ELECTRON TEMPERATURE IN A GLOBAL MODEL OF AN ELECTROPOSITIVE DISCHARGE: SOLUTION KEY

Conventions for all problems. Te is the electron temperature in volts, so that the thermal energy is e·Te, with e the elementary charge. Euler's number is written exp(1). E_iz is the ionisation energy divided by e, also in volts. M is the ion mass, n_g the gas density and n the plasma density in the bulk.

Premises for all problems. The electrons are Maxwellian, and n and n_g are uniform in the bulk. The ions are cold, positive and singly charged, and they are of one species. They are made by electron impact on ground-state atoms and are lost at the walls alone. They enter a collisionless sheath at the Bohm speed u_B = √(e·Te/M). The rate coefficient of ionisation is K_iz = K₀ exp(−E_iz/Te) with constant K₀.

PROBLEM 1. Particle balance

A chamber of volume V has wall surfaces A_j. The density at the sheath edge in front of surface j is h_j n, with fixed factors h_j. Find the condition for a steady plasma, and give the effective length for a cylinder of radius R and length l.

Solution. The volume produces K_iz n_g n V ions per unit time. Surface j removes h_j n u_B A_j ions per unit time. Equating production and loss gives

K_iz n_g n V = n u_B Σ_j h_j A_j.

The density n cancels. With d_eff = V / Σ_j h_j A_j the condition is

K_iz(Te) n_g d_eff = u_B(Te).  (1)

For the cylinder V = πR²l. The two end faces contribute 2πR²h_l and the side wall contributes 2πRl·h_R, so

d_eff = R l / [2 (R h_l + l h_R)].

Since n has dropped out, equation (1) fixes Te without reference to the absorbed power.

PROBLEM 2. One dimensionless parameter

Write equation (1) in terms of x = E_iz/Te and show that a single parameter Q remains.

Solution. Insert K_iz and u_B:

K₀ n_g d_eff exp(−E_iz/Te) = √(e·Te/M).

With Te = E_iz/x the right side becomes √(e·E_iz/M) / √x. Divide by √(e·E_iz/M) and define

Q = K₀ n_g d_eff √(M/(e·E_iz)).

K₀ n_g d_eff is a speed and so is √(e·E_iz/M), hence Q is a pure number. The balance is now Q exp(−x) = 1/√x. Both sides are positive, so squaring adds no root, and

x exp(−2x) = 1/Q².  (2)

PROBLEM 3. Condition for a steady state

For which Q does equation (2) have a positive solution, and how many are there?

Solution. Let f(x) = x exp(−2x). Then

f′(x) = (1 − 2x) exp(−2x).

The function rises from 0 for 0 < x < 1/2, peaks at x = 1/2, and falls towards 0 for x > 1/2. Its peak value is f(1/2) = 1/(2 exp(1)). A solution therefore requires 1/Q² ≤ 1/(2 exp(1)), that is

Q ≥ √(2 exp(1)) = 2.332.  (3)

Above this threshold there are two solutions, one on each side of x = 1/2. At the threshold they merge at x = 1/2, where Te = 2E_iz.

The ratio of ion production to ion loss is Q √x exp(−x) = Q √f(x), and its maximum over all Te is Q/√(2 exp(1)). Below the threshold, loss thus exceeds production at every Te, and the density decays.

PROBLEM 4. Closed solution

Solve equation (2) with the Lambert function W, defined by W(z) exp(W(z)) = z. For −1/exp(1) < z < 0 it has two real branches, W₀(z) > −1 and W₋₁(z) < −1, which meet at W = −1 for z = −1/exp(1).

Solution. Multiply equation (2) by −2:

(−2x) exp(−2x) = −2/Q².

This is the defining equation with W = −2x and z = −2/Q². Hence x = −W(−2/Q²)/2, and Te = E_iz/x gives

Te = −2 E_iz / W(−2/Q²).

The branches are assigned by the size of x:

• W₋₁ < −1 means x > 1/2 and Te < 2E_iz.
• W₀ > −1 means x < 1/2 and Te > 2E_iz.

The requirement z ≥ −1/exp(1) reads Q² ≥ 2 exp(1), which is condition (3) again.

PROBLEM 5. Choice of the branch

The plasma absorbs a constant power P. Each electron loses the power S(Te), an increasing function of Te, and the electron energy follows any change of density without delay, so P = n V S(Te). Decide which of the two solutions is stable against a small change of density.

Solution. The density obeys dn/dt = n G(Te), with

G(Te) = K_iz n_g − u_B/d_eff.

At a steady state G = 0, and both terms equal the loss frequency ν = u_B/d_eff. From the given forms,

dK_iz/dTe = K_iz x/Te and du_B/dTe = u_B/(2Te),

so that

dG/dTe = (ν/Te)(x − 1/2).

At constant P the product n S(Te) is constant. Hence S + n S′ dTe/dn = 0, which gives dTe/dn = −S/(n S′). A small deviation δn then follows d(δn)/dt = λ δn with

λ = n (dG/dTe)(dTe/dn) = −ν (x − 1/2) S/(Te S′).

S, S′, ν and Te are positive. For x > 1/2 the rate λ is negative and the deviation dies out. For x < 1/2 it is positive and the deviation grows. The stable solution is the one with x > 1/2:

Te = −2 E_iz / W₋₁(−2/Q²), Q > √(2 exp(1)).  (4)

At Q = √(2 exp(1)) the formula still gives the steady state Te = 2E_iz, but there λ = 0 and the linear test does not decide stability.

The choice of the branch is illustrated by a plot of both solutions, Te/E_iz against Q, with no other parameter to be held fixed. The stable solution falls as Q grows, while the unstable one rises steeply. Towards the threshold Q = 2.332 the two close in on Te = 2E_iz from below and above.

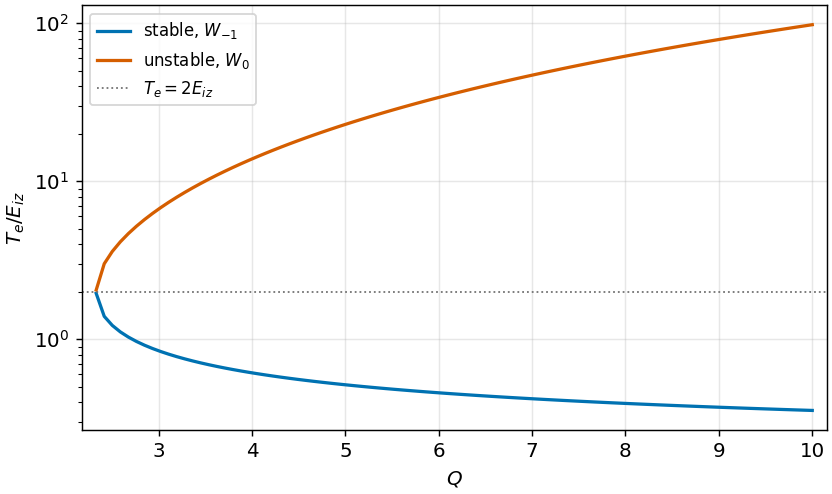

PROBLEM 6. Sensitivity and inversion

(a) Find the relative change of Te on branch (4) for a small relative change of Q at fixed E_iz.
(b) Which n_g d_eff produces a prescribed Te < 2E_iz?

Solution.
(a) The logarithm of equation (2) is ln x − 2x = −2 ln Q. Differentiation gives

(1 − 2x) d ln x = −2 d ln Q.

Because Te = E_iz/x, d ln Te = −d ln x, and therefore

d ln Te / d ln Q = −2/(2x − 1) = 2/(1 + W₋₁(−2/Q²)).  (5)

On this branch x > 1/2, so the derivative is negative: a larger K₀ or a larger n_g d_eff lowers Te. Since Q is proportional to √M, a heavier ion at the same K₀, E_iz and n_g d_eff also lowers Te.

(b) Equation (2) gives Q = exp(x)/√x directly. With the definition of Q,

n_g d_eff = (1/K₀) √(e·E_iz/M) exp(x)/√x, x = E_iz/Te.  (6)

Because Te < 2E_iz means x > 1/2, this value belongs to branch (4).

PROBLEM 7. Copper vapour plasma for wiring metal

A model plasma for the deposition of copper wiring burns in copper vapour with n_g d_eff = 2 × 10¹⁹ m⁻². The ion mass is M = 63.5 amu. The model parameters are an assumed E_iz = 8 V and an assumed K₀ = 10⁻¹³ m³/s.

(a) Does a steady state exist?
(b) Find Te and check the particle balance.
(c) How does Te change if K₀ is twice as large?
(d) Which n_g d_eff gives Te = 1.3 V?

Solution.
(a) The reference speed is √(e·E_iz/M) = 3490 m/s, and K₀ n_g d_eff = 2.00 × 10⁶ m/s. Their ratio is

Q = 573.6.

This exceeds the threshold 2.332 from condition (3), so a steady state exists. Expressed as a column density, the threshold is n_g d_eff = 8.13 × 10¹⁶ m⁻².

(b) The argument of the Lambert function is −2/Q² = −6.078 × 10⁻⁶, and the lower branch has the value W₋₁ = −14.699. Equation (4) gives

Te = −2 × 8 V / (−14.699) = 1.089 V.

Check: x = E_iz/Te = 7.349, so K_iz = K₀ exp(−x) = 6.43 × 10⁻¹⁷ m³/s. The left side of equation (1) is K_iz n_g d_eff = 1286 m/s. The right side is u_B = √(e·Te/M) = 1286 m/s. The two sides agree.

(c) Doubling K₀ doubles Q. Equation (4) with 2Q in place of Q gives Te = 0.9888 V, which is 9.16 % lower than before. The local exponent from equation (5) is d ln Te/d ln Q = −0.146 at the original Q. Its magnitude is below 1/5, so a small relative error in the assumed K₀ enters Te with less than a fifth of its size.

(d) Here x = 6.154, and equation (6) gives n_g d_eff = 6.61 × 10¹⁸ m⁻². This is less than the column density in part (b), in line with the higher Te.

Final answer: for n_g d_eff = 2 × 10¹⁹ m⁻² the model has the stable electron temperature Te = 1.09 V. The value rests on the assumed E_iz and K₀ and belongs to the model plasma.